\section*{Does a hydrogen blister in germanium widen, or does its cover break off?}

\subsection*{Question}

I have a germanium wafer with a (111) surface, implanted with hydrogen. On annealing, the microcracks at the implanted depth join into one flat circular crack filled with gas, and the germanium above it bulges into a blister. As the gas pressure rises I can picture two outcomes. Either the crack runs outwards and the blister widens, or the cover snaps at its rim and a flake comes off. Is there a cover thickness that separates the two, and does the blister radius matter? I would like to see every step, and a number for a cover of 400~nm.

\subsection*{Answer}

There is such a thickness, and the radius drops out of it. With Young's modulus \(E\), Poisson ratio \(\nu\), crack energy \(G_c\) and cover strength \(\sigma_f\), the cover breaks first if
\begin{equation}
h<h^*=\frac{6EG_c}{(1-\nu^2)\,\sigma_f^2}.
\label{eq:answer}
\end{equation}
The derivation finds the bending stress at the rim and the energy released by crack growth, both as functions of pressure, and then asks which one reaches its limit first.

\subsubsection*{1. Premises and conventions}

\begin{itemize}
\item The cover is a plate of uniform thickness \(h\) over a circular crack of radius \(a\), with \(h\ll a\). The germanium around and below the crack is rigid, so the plate is clamped at \(r=a\).
\item The deflection \(w(r)\), positive upwards, is small compared with \(h\), and the cover has no residual stress. Stretching of the mid-plane is left out.
\item The height \(z\) is measured upwards from the mid-plane. In-plane strains are \(-z\) times the curvatures, and they follow from the in-plane stresses alone (plane stress). Tension is positive.
\item The elastic response in the plane is isotropic. Section 6 proves this for a (111) cover.
\item The pressure \(p\) is the gas pressure minus the constant outside pressure \(p_0\). It is uniform and rises slowly from zero at fixed \(a\).
\item The crack widens as a circle when the energy released per unit of new crack area reaches \(G_c\). This energy counts both new faces together and belongs to the mixture of opening and shear at the blister edge.
\item The cover breaks when the largest tensile stress of plate theory reaches \(\sigma_f\). This is a nominal strength: it is compared with the bending stress of the plate, not with the singular stress at the crack tip.
\end{itemize}

I write \(\bar E=E/(1-\nu^2)\) for the plate modulus and \(D=\bar E h^3/12\) for the bending stiffness.

\subsubsection*{2. Shape of the blister}

The radial and tangential strains are \(-zw''\) and \(-zw'/r\), where a prime means \(d/dr\). Plane stress then gives
\begin{equation}
\sigma_r=-\bar E z\left(w''+\nu\frac{w'}{r}\right),\qquad
\sigma_\theta=-\bar E z\left(\frac{w'}{r}+\nu w''\right).
\end{equation}
Define the moments per unit length as \(M_r=\int\sigma_r z\,dz\) and \(M_\theta=\int\sigma_\theta z\,dz\), taken over the thickness. Since \(\int z^2dz=h^3/12\),
\begin{equation}
M_r=-D\left(w''+\nu\frac{w'}{r}\right),\qquad
M_\theta=-D\left(\frac{w'}{r}+\nu w''\right),
\label{eq:moments}
\end{equation}
and the stresses can be recovered from the moments through \(\sigma_r=12M_rz/h^3\), and likewise for \(\sigma_\theta\).

Two balances fix \(w\). First, let \(Q\) be the upward force per unit length that the outer part of the plate exerts on a disc of radius \(r\). The vertical forces on the disc cancel:
\begin{equation}
2\pi rQ+\pi r^2p=0\quad\Rightarrow\quad Q=-\frac{pr}{2}.
\end{equation}
Second, the radial stress balance is
\begin{equation}
\frac{\partial\sigma_r}{\partial r}+\frac{\sigma_r-\sigma_\theta}{r}+\frac{\partial\tau_{rz}}{\partial z}=0 .
\end{equation}
Multiply it by \(rz\) and integrate over the thickness. Both faces are free of shear, so integration by parts turns the last term into \(-rQ\), and
\begin{equation}
\frac{d(rM_r)}{dr}-M_\theta=rQ=-\frac{pr^2}{2}.
\end{equation}
Insert (\ref{eq:moments}). The terms with \(\nu\) cancel, and what remains can be written as
\begin{equation}
\frac{d}{dr}\left[\frac1r\frac{d}{dr}\left(rw'\right)\right]=\frac{pr}{2D}.
\end{equation}
Integrating once, multiplying by \(r\) and integrating again gives
\begin{equation}
rw'=\frac{pr^4}{16D}+\frac{c_1r^2}{2}+c_2 .
\end{equation}
A finite slope at the centre requires \(c_2=0\). The clamp requires \(w'(a)=0\), so \(c_1=-pa^2/(8D)\). Hence \(w'=-pr(a^2-r^2)/(16D)\), and with \(w(a)=0\)
\begin{equation}
w(r)=\frac{p\,(a^2-r^2)^2}{64D}.
\label{eq:w}
\end{equation}

\subsubsection*{3. Where the cover is stressed most}

From (\ref{eq:w}) and (\ref{eq:moments}),
\begin{align}
M_r&=\frac{p}{16}\left[(1+\nu)a^2-(3+\nu)r^2\right],\\
M_\theta&=\frac{p}{16}\left[(1+\nu)a^2-(1+3\nu)r^2\right].
\end{align}
Both are linear in \(r^2\), so their extreme values lie at the centre or at the rim. At the centre both equal \((1+\nu)pa^2/16\). At the rim they are \(-pa^2/8\) and \(-\nu pa^2/8\). For \(0<\nu<1\) the largest magnitude is the radial moment at the rim.

That moment is negative, so \(\sigma_r=12M_rz/h^3\) is tensile where \(z<0\). The largest tension therefore sits on the lower face of the cover, at the edge of the crack. Setting \(z=-h/2\) gives
\begin{equation}
\sigma=\frac{6}{h^2}\,\frac{pa^2}{8}=\frac{3pa^2}{4h^2}.
\label{eq:sigma}
\end{equation}

\subsubsection*{4. Energy released when the crack widens}

The gas is sealed in, so its pressure changes as the blister grows. To see whether this matters, take the gas at fixed temperature and amount, with Helmholtz energy \(F_g(V)\), where \(V\) is the volume under the bulge. Let \(U(A,V)\) be the bending energy for crack area \(A=\pi a^2\). The energy of cover, gas and surroundings is
\begin{equation}
\Phi(A,V)=U(A,V)+F_g(V)+p_0V .
\end{equation}
Mechanical equilibrium means \(\partial\Phi/\partial V=0\). When \(A\) grows, the change of \(V\) therefore contributes nothing to first order, and the energy release rate is
\begin{equation}
G=-\frac{d\Phi}{dA}=-\left(\frac{\partial U}{\partial A}\right)_V .
\end{equation}
The gas law has dropped out, and \(G\) depends on the present pressure and radius.

The volume follows from (\ref{eq:w}):
\begin{equation}
V=\int_0^a 2\pi r\,w\,dr=\frac{2\pi p}{64D}\,\frac{a^6}{6}=Cp,\qquad C=\frac{\pi a^6}{192D}.
\end{equation}
The response is linear, so the stored energy is half of pressure times volume, \(U=pV/2=V^2/(2C)\). Differentiating at fixed \(V\),
\begin{equation}
G=\frac{V^2}{2C^2}\frac{dC}{dA}=\frac{p^2}{2}\,\frac{1}{2\pi a}\frac{dC}{da}
=\frac{p^2}{2}\,\frac{a^4}{64D}=\frac{p^2a^4}{128D}.
\label{eq:G}
\end{equation}

\subsubsection*{5. Which limit is reached first}

Stress and energy release rate contain the same product \(pa^2\). Equation (\ref{eq:sigma}) gives \(pa^2=4h^2\sigma/3\). Put this into (\ref{eq:G}) and use \(D=\bar Eh^3/12\):
\begin{equation}
G=\frac{1}{128}\,\frac{16h^4\sigma^2}{9}\,\frac{12}{\bar Eh^3}=\frac{\sigma^2h}{6\bar E}.
\label{eq:link}
\end{equation}
This relation holds at every pressure and contains no radius. At the threshold of crack growth \(G=G_c\), and the rim stress is
\begin{equation}
\sigma_c=\sqrt{\frac{6\bar EG_c}{h}}=\sqrt{\frac{6EG_c}{(1-\nu^2)h}} .
\label{eq:sigmac}
\end{equation}
Pressure rises from zero, and the rim stress rises in proportion to it. If \(\sigma_c>\sigma_f\), the stress passes \(\sigma_f\) before the crack can move, and the cover breaks. Squaring this inequality gives \(h<6\bar EG_c/\sigma_f^2\), which is (\ref{eq:answer}).

The same result can be stated in pressures. The cover breaks at \(p_f\) and the crack grows at \(p_c\), where
\begin{equation}
p_f=\frac{4h^2\sigma_f}{3a^2},\qquad p_c=\frac{\sqrt{128DG_c}}{a^2},\qquad \frac{p_f}{p_c}=\sqrt{\frac{h}{h^*}} .
\label{eq:pressures}
\end{equation}
A wider blister needs less pressure for either event, but both pressures fall as \(1/a^2\), so their order stays the same. This is why the radius does not select the outcome.

For \(h>h^*\) the crack moves first. While it grows slowly at \(G=G_c\), the rim stress stays at \(\sigma_c<\sigma_f\) whatever the radius, as long as the premises of section 1 hold.

Those premises do restrict the radius. The central deflection, from (\ref{eq:w}) and (\ref{eq:sigma}), obeys
\begin{equation}
\frac{w(0)}{h}=\frac{\sigma}{4\bar E}\left(\frac ah\right)^2 .
\label{eq:defl}
\end{equation}
A thin plate with small deflection therefore means \(h\ll a\ll 2h\sqrt{\bar E/\sigma}\).

\subsubsection*{6. Which \(E\) and \(\nu\) for a (111) germanium cover}

Germanium is cubic, so the isotropy assumed above needs a proof. In the cube axes the compliances follow from the stiffnesses by inversion:
\begin{equation}
\begin{aligned}
S_{11}&=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\\
S_{12}&=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{44}=\frac1{C_{44}} .
\end{aligned}
\end{equation}
Let \(J=S_{11}-S_{12}-S_{44}/2\). The cubic compliance tensor is
\begin{equation}
S_{ijkl}=S_{12}\delta_{ij}\delta_{kl}+\frac{S_{44}}4\left(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}\right)+J\sum_{q=1}^3\delta_{iq}\delta_{jq}\delta_{kq}\delta_{lq}.
\end{equation}
Take two perpendicular unit vectors \(\mathbf t\) and \(\mathbf s\) in the (111) plane. The orientation enters through sums over their components, and these can be found without choosing a direction:
\begin{itemize}
\item Since \(\mathbf t\) is perpendicular to \((1,1,1)\), \(\sum t_i=0\). With \(\sum t_i^2=1\) this gives \(\sum_{i<j}t_it_j=-1/2\). Squaring, and using \(\sum t_i=0\) again, gives \(\sum_{i<j}t_i^2t_j^2=1/4\). Hence \(\sum t_i^4=1-2/4=1/2\).
\item The vectors \(\mathbf t\), \(\mathbf s\) and \((1,1,1)/\sqrt3\) form an orthonormal set, so \(s_i^2=2/3-t_i^2\). Hence \(\sum t_i^2s_i^2=2/3-1/2=1/6\).
\item Rotating the pair in the plane by a small angle changes \(\mathbf t\) along \(\mathbf s\). Since \(\sum t_i^4\) is constant, its derivative \(4\sum t_i^3s_i\) vanishes.
\end{itemize}
The last sum shows that a normal stress along \(\mathbf t\) causes no in-plane shear. The other two give
\begin{equation}
S_{tt}=S_{11}-\frac J2,\qquad S_{ts}=S_{12}+\frac J6,
\end{equation}
the same for every direction in the plane. The radial and tangential stresses of the blister thus obey an isotropic law with
\begin{equation}
E=\frac1{S_{tt}},\qquad \nu=-\frac{S_{ts}}{S_{tt}} .
\label{eq:Enu}
\end{equation}

\subsubsection*{7. Numerical illustration}

Take your (111) cover with \(h=\) 400~nm, and let the blister have radius \(a=\) 4000~nm. I give the cover the elastic constants of crystalline germanium, \(C_{11}=\) 129~GPa, \(C_{12}=\) 48~GPa and \(C_{44}=\) 67~GPa (compiled values, Råsander 2015). Equation (\ref{eq:Enu}) then yields \(E=\) 138~GPa and \(\nu=\) 0.250, so \(\bar E=\) 147~GPa.

The two fracture parameters are assumed: \(G_c=\) 1~J/m\(^2\) for the hydrogen-filled crack plane and \(\sigma_f=\) 1~GPa for the cover. The thicknesses and pressures below are therefore those of the model. The dividing thickness is
\begin{equation}
h^*=\frac{6\bar EG_c}{\sigma_f^2}=880\ \mathrm{nm}.
\end{equation}
Your cover is thinner than this, so it breaks before the blister widens. The details agree:
\begin{itemize}
\item Crack growth would need a rim stress of 1.48~GPa by (\ref{eq:sigmac}), which is more than the assumed strength.
\item By (\ref{eq:pressures}) the cover breaks at \(p_f=\) 13.3~MPa, below the growth pressure \(p_c=\) 19.8~MPa.
\item At the moment of breaking, (\ref{eq:link}) gives \(G=\) 0.454~J/m\(^2\), still below \(G_c\).
\item The geometric ratios at that moment are \(h/a=\) 0.100 and, by (\ref{eq:defl}), \(w(0)/h=\) 0.170. Both are below 1/4.
\end{itemize}
With these parameters the 400~nm cover comes off as a flake, broken at its rim from the lower face upwards.

The rim stress \(\sigma_c\) at which the crack would start to grow is compared here with the cover strength \(\sigma_f\) for a range of thicknesses, with \(\bar E=\) 147~GPa, \(G_c=\) 1~J/m\(^2\) and \(\sigma_f=\) 1~GPa held fixed. The curve falls as the cover gets thicker and meets the strength at \(h^*=\) 880~nm. To the left of the crossing, where your cover lies, the stress reaches \(\sigma_f\) first and the cover breaks; to the right it reaches \(\sigma_c\) first and the blister widens.

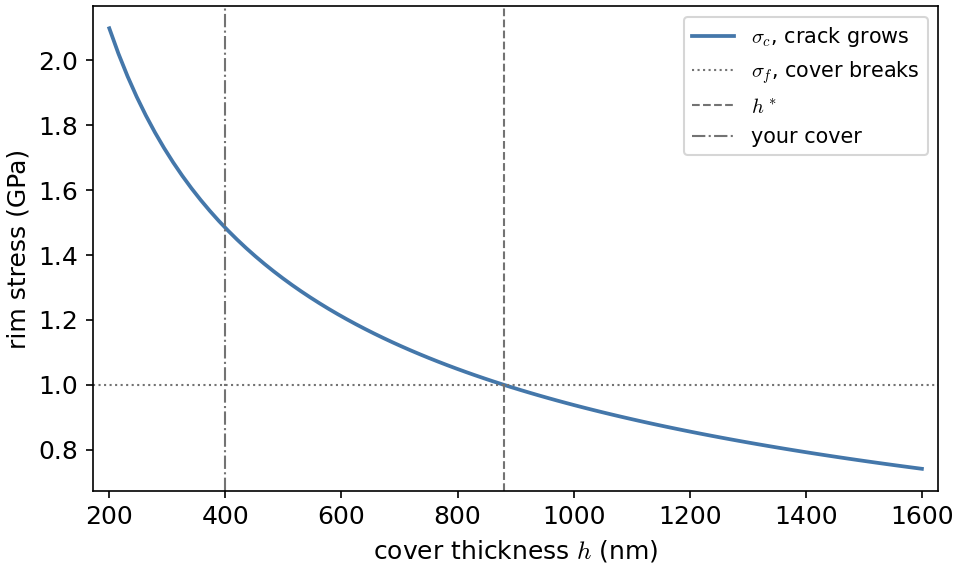

